# Silylene capture by silane: inferring an attraction and a reaction probability

Silylene inserts into an Si–H bond of silane and forms disilane:

$$\mathrm{SiH_2+SiH_4\rightarrow Si_2H_6}.$$

Two unknowns are to be found from data: the strength $C_6$ of the attraction between the molecules, and the probability $p$ that a captured pair reacts. Cover the text below each **Predict** prompt until you have an answer of your own.

## The model and the data

The model rests on these premises:

- The molecules move classically under the isotropic potential $V(r)=-C_6/r^6$, with $V=0$ at infinite separation.
- A pair is captured if it moves inward without meeting a turning point.
- A captured pair reacts with probability $p\le 1$, independent of energy and impact parameter. The electronic and steric factors are gathered in $p$.
- Relative speeds follow the Maxwell distribution at temperature $T$.

All data below are made for the exercise and rounded as data are. The stated standard uncertainties include the rounding.

**Set A: capture cross sections from a trajectory calculation.** Each $\sigma_i$ has an independent relative uncertainty $u_\sigma$ of 2 %.

| Collision energy $E_i$ (meV) | Capture cross section $\sigma_i$ (Å²) |
|---|---|
| 20 | 129 |
| 40 | 101 |
| 80 | 80 |

**Set B: decay rates of SiH₂ in excess SiH₄ at 300 K.** Each rate $q_i$ has an independent uncertainty $u_q$ of 1.5 × 10³ s⁻¹.

| SiH₄ density $n_i$ (cm⁻³) | Decay rate $q_i$ (s⁻¹) |
|---|---|
| 10¹⁴ | 4.6 × 10⁴ |
| 2 × 10¹⁴ | 8.5 × 10⁴ |
| 3 × 10¹⁴ | 12.8 × 10⁴ |
| 4 × 10¹⁴ | 16.8 × 10⁴ |

The densities share one relative scale uncertainty $u_n$ of 3 %. The temperature uncertainty $\delta T$ is 3 K. These two errors are independent of each other and of the rest. The molecular masses are 30.10 amu for SiH₂ and 32.12 amu for SiH₄.

## Step 1: Which collisions are captured?

Let $E$ be the relative kinetic energy at infinite separation and $b$ the impact parameter. Conservation of energy and angular momentum gives the radial kinetic energy

$$K_r(r)=E\left(1-\frac{b^2}{r^2}\right)+\frac{C_6}{r^6}.$$

> **Predict:** What must hold for $K_r$ if the pair is to avoid a turning point? Turn this into a condition on $b^2$.

$K_r$ must stay positive at every $r$. Multiplying by $r^2/E$ gives

$$b^2<g(r),\qquad g(r)=r^2+\frac{C_6}{E\,r^4}.$$

The largest captured impact parameter therefore satisfies $b_m^2=\min_r g(r)$. Setting $g'(r)=0$ gives a single positive solution,

$$r_m=\left(\frac{2C_6}{E}\right)^{1/6}.$$

Since $g$ grows without bound as $r\to0$ and as $r\to\infty$, this point is the minimum. There the second term of $g$ equals $r_m^2/2$, so $b_m^2=\tfrac32 r_m^2$ and

$$\sigma(E)=\pi b_m^2=A\left(\frac{C_6}{E}\right)^{1/3},\qquad A=\frac{3\pi}{2^{2/3}}.$$

## Step 2: Do the cross sections fit the model?

> **Predict:** What slope should a plot of $\ln\sigma$ against $\ln E$ have?

The slope should be $-1/3$. The three energies are equally spaced in $\ln E$, so the middle point has zero weight in the least-squares slope:

$$m=\frac{\ln(\sigma_3/\sigma_1)}{\ln(E_3/E_1)},\qquad u_m=\frac{\sqrt2\,u_\sigma}{\ln(E_3/E_1)}.$$

The data give $m$ = -0.345 with an uncertainty of 0.020. The difference from $-1/3$ is smaller than this uncertainty, so Set A is consistent with the inverse sixth power.

## Step 3: Infer the attraction

Each cross section yields its own estimate,

$$C_{6,i}=E_i\left(\frac{\sigma_i}{A}\right)^3.$$

The relative errors are equal, so least squares in $\ln\sigma$ gives equal weight to the logarithms of these estimates:

$$C_6=(C_{6,1}C_{6,2}C_{6,3})^{1/3}.$$

> **Predict:** A single cross section has a relative error of 2 %. Is the relative error of $C_6$ from three of them larger or smaller?

To first order, the cube triples each relative error, and averaging three independent logarithms divides the result by $\sqrt3$:

$$u_C=\frac{3u_\sigma}{\sqrt3}=\sqrt3\,u_\sigma.$$

It is larger. The separate estimates are 205, 197 and 196 eV Å⁶. Together they give

**$C_6$ = 199 eV Å⁶, with a standard uncertainty of 6.9 eV Å⁶.**

Put back into the formula for $\sigma(E)$, this value returns 128, 101 and 80.5 Å². Each agrees with its datum within the stated relative uncertainty. The corresponding radii $r_m$ run from 4.13 Å at the highest energy to 5.21 Å at the lowest.

## Step 4: From cross section to thermal rate constant

Let $\mu$ be the reduced mass and $x=E/(k_BT)$. The Maxwell average of speed times cross section is

$$k_{\rm cap}=\sqrt{\frac{8k_BT}{\pi\mu}}\int_0^\infty x e^{-x}\,\sigma(xk_BT)\,dx.$$

> **Predict:** The mean speed grows as $T^{1/2}$, while $\sigma$ falls as $E^{-1/3}$. Which power of $T$ remains?

The powers combine to $T^{1/2-1/3}=T^{1/6}$. For the prefactor, insert $\sigma$ and use

$$\int_0^\infty x^{2/3}e^{-x}\,dx=\Gamma(5/3)=\tfrac23\Gamma(2/3).$$

The factor $\tfrac23$ turns the 3 in $A$ into 2. The powers of two then add up to $\tfrac32+1-\tfrac23=\tfrac{11}{6}$:

$$k_{\rm cap}=2^{11/6}\,\Gamma(2/3)\,\pi^{1/2}\,\frac{C_6^{1/3}(k_BT)^{1/6}}{\mu^{1/2}}.$$

This is the rate constant for reaction on every capture. With the reduced mass of 15.5 amu and the inferred $C_6$, it equals 6.77 × 10⁻¹⁰ cm³ s⁻¹ at 300 K.

## Step 5: Read the rate constant from the decays

Silane is in excess, so its density stays constant during a decay. Let $q_0$ be the rate of all SiH₂ losses that don't depend on the silane density. Then

$$q=q_0+kn,\qquad k=p\,k_{\rm cap}.$$

> **Predict:** Why use the slope of $q$ against $n$ rather than the ratio $q/n$?

The ratio equals $k+q_0/n$ and so contains the other losses. The slope removes them. For four densities with equal spacing $d$, least squares gives

$$k=\frac{3(q_4-q_1)+(q_3-q_2)}{10\,d}.$$

The squared coefficients in the numerator sum to 20, so the random error of $k$ is $u_q/(\sqrt5\,d)$. The result is $k$ = 4.09 × 10⁻¹⁰ cm³ s⁻¹, with a relative random error $u_k$ of 1.6 %. The density scale adds its own 3 %, because $k$ is inversely proportional to that scale.

The intercept is $q_0$ = 4500 s⁻¹, with a random error $\sqrt{3/2}\,u_q$ of 1800 s⁻¹.

## Step 6: Could the decays alone have sufficed?

> **Predict:** Suppose Set A were missing, but $k$ were known at many temperatures. Could you then find both $p$ and $C_6$?

You couldn't. The rate constant contains the unknowns through the product $pC_6^{1/3}$ at every temperature. Replacing $p$ by $\lambda p$ and $C_6$ by $C_6/\lambda^3$ leaves every $k(T)$ unchanged.

The decays do set a lower bound. Since $p\le1$,

$$C_6\ge C_{\min}=\frac{k^3\mu^{3/2}}{2^{11/2}\,\Gamma(2/3)^3\,\pi^{3/2}\,(k_BT)^{1/2}}.$$

The central values give $C_{\min}$ = 44.0 eV Å⁶. Set A supplies the separate value of $C_6$ that fixes $p$.

## Step 7: Infer the reaction probability

Dividing the measured rate constant by the capture limit gives

$$p=\frac{k}{k_{\rm cap}}.$$

> **Predict:** The error of $C_6$ was enlarged by the cube in Step 3. Does the enlarged error pass into $p$ in full?

It doesn't. The capture rate contains $C_6^{1/3}$, and this cube root undoes the cube. To first order,

$$\delta\ln p=\delta\ln k-\tfrac13\,\delta\ln C_6-\tfrac16\,\delta\ln T.$$

The contribution from the cross sections is thus $u_C/3=u_\sigma/\sqrt3$. Adding the independent contributions in quadrature gives

$$u_p^2=u_k^2+u_n^2+\frac{u_\sigma^2}{3}+\frac{1}{36}\left(\frac{\delta T}{T}\right)^2.$$

| Source | Contribution to the relative error of $p$ (%) |
|---|---|
| Scatter of the decay rates | 1.64 |
| Density scale | 3 |
| Cross sections | 1.15 |
| Temperature | 0.167 |
| Total $u_p$ | 3.61 |

**$p$ = 0.604, with a standard uncertainty of 0.022.**

The value lies more than ten standard uncertainties below 1. Within the model, these data therefore exclude reaction on every capture. The density scale contributes more than the other three sources combined in quadrature, so reducing its error is the first way to improve $p$.

$C_6$ is varied in the plot, with $k$ held at its measured value and $T$ at 300 K, and the curve shows the $p$ that the decays then require. The curve meets the limit $p=1$ at $C_{\min}$ = 44.0 eV Å⁶ and falls as the attraction grows. Set A picks out one point on it, at $p$ = 0.604.

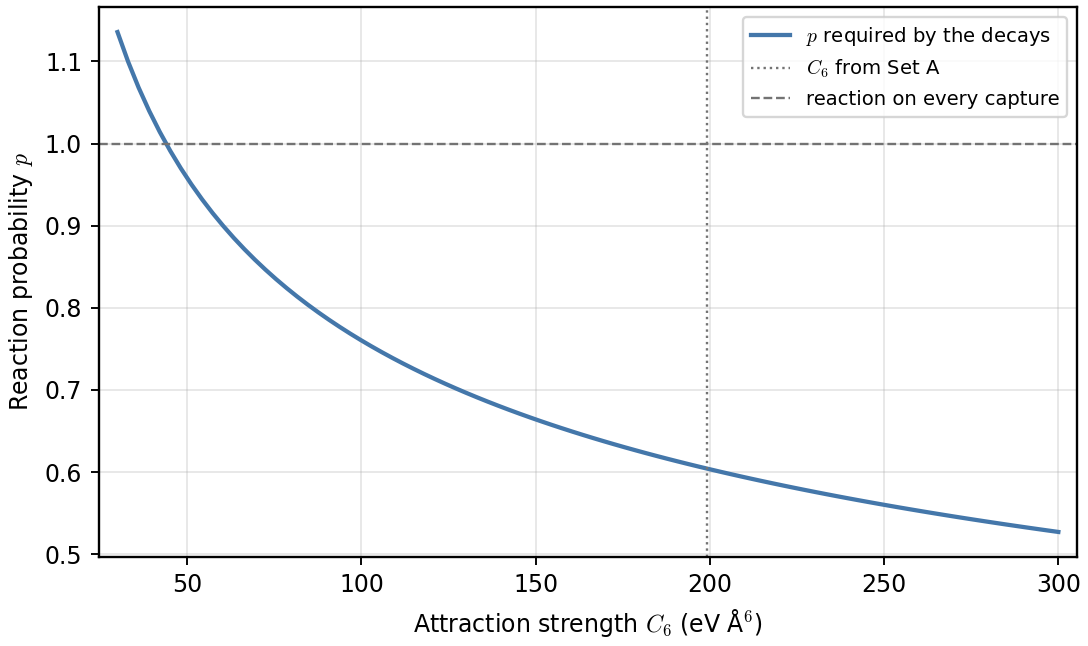

## Step 8: Are the two inferred errors independent?

> **Predict:** If the cross sections are all slightly too large, which way do $C_6$ and $p$ move?

$C_6$ comes out too large and $p$ too small. Their errors are anticorrelated. The shared part gives the covariance

$$\operatorname{cov}(\ln C_6,\ln p)=-\tfrac13u_C^2=-u_\sigma^2,$$

and the correlation coefficient is

$$\rho=-\frac{u_\sigma}{\sqrt3\,u_p}.$$

Its value is -0.32. A later calculation that uses both parameters needs this coefficient. The product $pC_6^{1/3}$ shows why: it equals a known factor times $k$, so the error of the cross sections cancels from it.

## Check yourself

Suppose the 2 % error of the cross sections were one scale error common to all three, instead of three independent errors. Find the new relative errors of $C_6$ and $p$.

**Answer.** Averaging no longer reduces the error. For $C_6$ it becomes $3u_\sigma$, which is 6.0 %. In $u_p^2$ the term $u_\sigma^2/3$ becomes $u_\sigma^2$, and the relative error of $p$ rises from 3.61 % to 3.96 %. The central values stay the same.